# Solution key: Ionisation coefficients of a GaN p⁺n diode from photomultiplication

**Problem.** A one-sided abrupt p⁺n diode is held in reverse bias below breakdown. Its multiplication factors $M_n$ (electrons injected from the p⁺ side) and $M_p$ (holes injected from the n side) are known as functions of the peak field $E_m$. Show that the ionisation coefficients at the field $E_m$ follow from the readings and their slopes at that same $E_m$:

$$\beta(E_m)=\frac{qN}{\varepsilon M_nM_p}\frac{dM_p}{dE_m},\qquad \alpha(E_m)=\beta(E_m)+\frac{qN}{\varepsilon}\frac{d}{dE_m}\ln\frac{M_n}{M_p}.$$

Then apply the result to a GaN diode with a donor density of 10¹⁷ cm⁻³.

## Premises and conventions

The metallurgical junction is at $x=0$, the p⁺ side at $x<0$ and the n side at $x>0$. The depletion layer occupies $0<x<W$. The elementary charge is $q>0$, the ionised donor density is $N$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity along the field. $E$ denotes the magnitude of the field, whose vector points towards $-x$. Electrons therefore drift towards $+x$ and holes towards $-x$.

1. $N$ is uniform, the depletion width in the p⁺ side is set to zero, and the field vanishes at $x=W$ and in the neutral regions. The charge of the moving carriers is left out of Poisson's equation.
2. An electron creates $\alpha$ electron–hole pairs per unit length of its path, and a hole creates $\beta$. Both coefficients depend on position through the local field alone, and $\alpha(E)$ and $\beta(E)$ are continuous and non-negative.
3. The state is steady. Inside the depletion layer there is no recombination, and impact ionisation is the sole source of pairs.
4. Each multiplication factor is the total photocurrent divided by the primary photocurrent that enters the depletion layer at the same bias. Both factors are finite and positive.

No functional form of $\alpha(E)$ or $\beta(E)$ is assumed.

## (a) Field profile

Poisson's equation for the magnitude $E$ is $dE/dx=-qN/\varepsilon$. With the abbreviation

$$\kappa=\frac{\varepsilon}{qN}$$

and $E(0)=E_m$, its solution is

$$E(x)=E_m-\frac{x}{\kappa},\qquad W=\kappa E_m. \tag{1}$$

The slope of the field does not depend on the bias. A larger bias raises $E_m$ and widens the layer, while every field between zero and the old peak value still occupies the same length per unit field, $|dx/dE|=\kappa$.

The potential drop across the layer is the area under the profile:

$$\psi=\int_0^W E\,dx=\frac{\kappa E_m^2}{2}. \tag{2}$$

## (b) Carrier transport

Let $J_n$ and $J_p$ be the magnitudes of the electron and hole current densities. Each created pair adds one electron, which moves towards $+x$, and one hole, which moves towards $-x$. Hence

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p,\qquad \frac{dJ_p}{dx}=-(\alpha J_n+\beta J_p).$$

The sum of the two equations shows that $J=J_n+J_p$ is independent of $x$. Put $u=J_n/J$, so that $J_p/J=1-u$. The first equation becomes

$$\frac{du}{dx}=(\alpha-\beta)u+\beta. \tag{3}$$

Define

$$\varphi(x)=\int_0^x(\alpha-\beta)\,dx',\qquad \varphi_W=\varphi(W).$$

Multiplication of (3) by $e^{-\varphi}$ turns it into $d(ue^{-\varphi})/dx=\beta e^{-\varphi}$. Integration from $0$ to $W$ gives

$$u(W)e^{-\varphi_W}-u(0)=\int_0^W\beta e^{-\varphi}dx\equiv B. \tag{4}$$

## (c) The two injection conditions

**Electron injection.** The primary electrons enter at $x=0$, and no holes enter at $x=W$. Thus $u(0)=1/M_n$ and $u(W)=1$, and (4) gives

$$\frac1{M_n}=e^{-\varphi_W}-B. \tag{5}$$

**Hole injection.** The primary holes enter at $x=W$, and no electrons enter at $x=0$. Thus $u(0)=0$ and $1-u(W)=1/M_p$, and (4) gives

$$\left(1-\frac1{M_p}\right)e^{-\varphi_W}=B. \tag{6}$$

Insert $B$ from (6) into (5). The terms $e^{-\varphi_W}$ cancel, which leaves $1/M_n=e^{-\varphi_W}/M_p$, or

$$\ln\frac{M_n}{M_p}=\varphi_W=\int_0^W(\alpha-\beta)\,dx. \tag{7}$$

Solving (6) for $1/M_p$ gives

$$\frac1{M_p}=1-\int_0^W\beta(x)\exp\left[\int_x^W(\alpha-\beta)\,dx'\right]dx. \tag{8}$$

A matching form for electrons follows from $\varphi'=\alpha-\beta$, which implies

$$\int_0^W(\alpha-\beta)e^{-\varphi}dx=1-e^{-\varphi_W}.$$

Replacing $e^{-\varphi_W}$ in (5) by means of this identity gives

$$\frac1{M_n}=1-\int_0^W\alpha(x)e^{-\varphi(x)}dx. \tag{9}$$

## (d) From position to field

By (1), $dx=-\kappa\,dE$. The limits $x=0$ and $x=W$ become $E=E_m$ and $E=0$. Define

$$G(E)=\kappa\int_0^{E}\left[\alpha(E')-\beta(E')\right]dE'.$$

Equation (7) then reads

$$\ln\frac{M_n(E_m)}{M_p(E_m)}=G(E_m). \tag{10}$$

The inner integral of (8) runs from $x$, where the field is $E$, to the edge, where the field is zero. It equals $G(E)$, so that

$$\frac1{M_p(E_m)}=1-\kappa\int_0^{E_m}\beta(E)e^{G(E)}dE. \tag{11}$$

In the same way $\varphi(x)=G(E_m)-G(E)$, and (9) becomes

$$\frac1{M_n(E_m)}=1-\kappa\int_0^{E_m}\alpha(E)e^{G(E)-G(E_m)}dE. \tag{12}$$

The integrands of (10) and (11) do not contain $E_m$, which enters through the upper limit alone. This makes the inversion local: a small increase of $E_m$ adds one thin slice at the peak field and leaves the contributions of all lower fields unchanged. The integrand of (12) does contain $E_m$, so the derivation proceeds with (10) and (11).

## (e) Inversion

**Hole coefficient.** The integrand of (11) is continuous, so the fundamental theorem of calculus applies:

$$\frac{d}{dE_m}\frac1{M_p}=-\kappa\,\beta(E_m)e^{G(E_m)}.$$

The left side is $-M_p^{-2}\,dM_p/dE_m$. On the right side, (10) gives $e^{G(E_m)}=M_n/M_p$. Therefore

$$\frac1{M_p^2}\frac{dM_p}{dE_m}=\kappa\,\beta(E_m)\frac{M_n}{M_p}.$$

Multiplication by $M_p/(\kappa M_n)$ yields

$$\boxed{\beta(E_m)=\frac{qN}{\varepsilon M_nM_p}\frac{dM_p}{dE_m}} \tag{13}$$

**Electron coefficient.** Differentiation of (10) gives

$$\frac{d}{dE_m}\ln\frac{M_n}{M_p}=\kappa\left[\alpha(E_m)-\beta(E_m)\right],$$

and hence

$$\boxed{\alpha(E_m)=\beta(E_m)+\frac{qN}{\varepsilon}\frac{d}{dE_m}\ln\frac{M_n}{M_p}} \tag{14}$$

**Check for equal coefficients.** If $\alpha=\beta$ at every field, then $G=0$ and $M_n=M_p=M$. Equation (11) reduces to $1/M=1-\kappa\int_0^{E_m}\beta\,dE$, whose derivative is $M^{-2}\,dM/dE_m=\kappa\beta$. This agrees with (13), and (14) returns $\alpha=\beta$.

**Form for bias readings.** From (2), $d\psi/dE_m=\kappa E_m$, so that

$$\frac1\kappa\frac{d}{dE_m}=E_m\frac{d}{d\psi}.$$

The results become

$$\beta=\frac{E_m}{M_nM_p}\frac{dM_p}{d\psi},\qquad \alpha=\beta+E_m\frac{d}{d\psi}\ln\frac{M_n}{M_p}. \tag{15}$$

If the built-in potential is constant, $d\psi$ equals the change of the applied reverse bias. In this form $N$ and $\varepsilon$ enter through $E_m=\sqrt{2qN\psi/\varepsilon}$.

## (f) Numerical illustration

Take the GaN diode with $N$ = 10¹⁷ cm⁻³ and its field along the c axis. The static dielectric constant in this direction is 10.4 (compiled value, Ioffe Institute). The readings are those of a model diode, generated from the assumed coefficients

$$\alpha=\alpha_0\left(\frac{E}{E_0}\right)^{12},\qquad \beta=\beta_0\left(\frac{E}{E_0}\right)^{9},$$

with assumed values $E_0$ = 3 × 10⁶ V/cm, $\alpha_0$ = 5 × 10³ cm⁻¹ and $\beta_0$ = 1.5 × 10⁴ cm⁻¹. The exponents are assumed as well. These laws serve to produce the readings through (11) and (12); the inversion below uses the readings alone.

At $E_m=E_0$ the depletion width is $W$ = 1724 nm. Readings are taken at $E_0$ and at a distance $\Delta$ = 1.5 × 10⁴ V/cm on either side:

| Reading | $E_m$ (V/cm) | $\psi$ (V) | $M_n$ | $M_p$ |
|---|---|---|---|---|
| lower ($-$) | 2.985 × 10⁶ | 256.053 | 1.0719411 | 1.2883046 |
| middle | 3.000 × 10⁶ | 258.633 | 1.0774520 | 1.3059307 |
| upper (+) | 3.015 × 10⁶ | 261.226 | 1.0834006 | 1.3247265 |

**Slopes.** The derivatives at the middle reading are replaced by central differences:

$$\frac{dM_p}{dE_m}\approx\frac{M_p^+-M_p^-}{2\Delta},\qquad \frac{d}{dE_m}\ln\frac{M_n}{M_p}\approx\frac{\ln(M_n^+/M_p^+)-\ln(M_n^-/M_p^-)}{2\Delta}.$$

They amount to 1.214 × 10⁻⁶ cm/V and −5.748 × 10⁻⁷ cm/V.

**Hole coefficient.** The prefactor is $qN/\varepsilon$ = 1.740 × 10¹⁰ V/cm². Equation (13), with $M_n$ and $M_p$ from the middle row, gives

$\beta(E_0)$ = 1.501 × 10⁴ cm⁻¹.

**Electron coefficient.** The second term of (14) is −1.000 × 10⁴ cm⁻¹. Added to $\beta(E_0)$, it gives

$\alpha(E_0)$ = 5011 cm⁻¹.

**Comparison.** The coefficients that generated the readings are $\beta_0$ and $\alpha_0$ at this field. The recovered values deviate from them by 0.083 % for holes and 0.21 % for electrons. Equations (13) and (14) contain derivatives, whereas the evaluation used finite differences. By Taylor's theorem, the central difference of a smooth function $f$ differs from $f'(E_0)$ by $\Delta^2f'''(\xi)/6$, with $\xi$ between the outer readings.

The relative deviation of the recovered coefficients from $\alpha_0$ and $\beta_0$ is plotted against the distance $\Delta$ between neighbouring readings, with the middle reading held at $E_0$ = 3 × 10⁶ V/cm and the donor density at $N$ = 10¹⁷ cm⁻³. Both curves are nearly straight with slope 2 on the logarithmic axes, as expected for an error proportional to $\Delta^2$. The electron coefficient has the larger relative deviation throughout the plotted range.

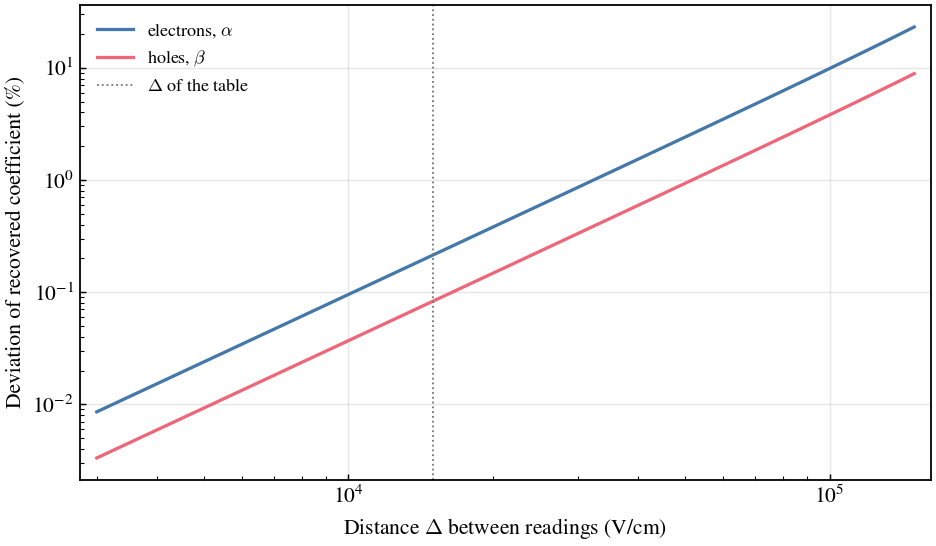

**Evaluation from the potential drop.** By (2), $\psi^+-\psi^-=2\kappa E_0\Delta$. The first formula of (15), with $dM_p/d\psi$ replaced by $(M_p^+-M_p^-)/(\psi^+-\psi^-)$, therefore gives the same $\beta(E_0)$ = 1.501 × 10⁴ cm⁻¹. Both coefficients are those of the model diode, since its readings rest on assumed ionisation laws.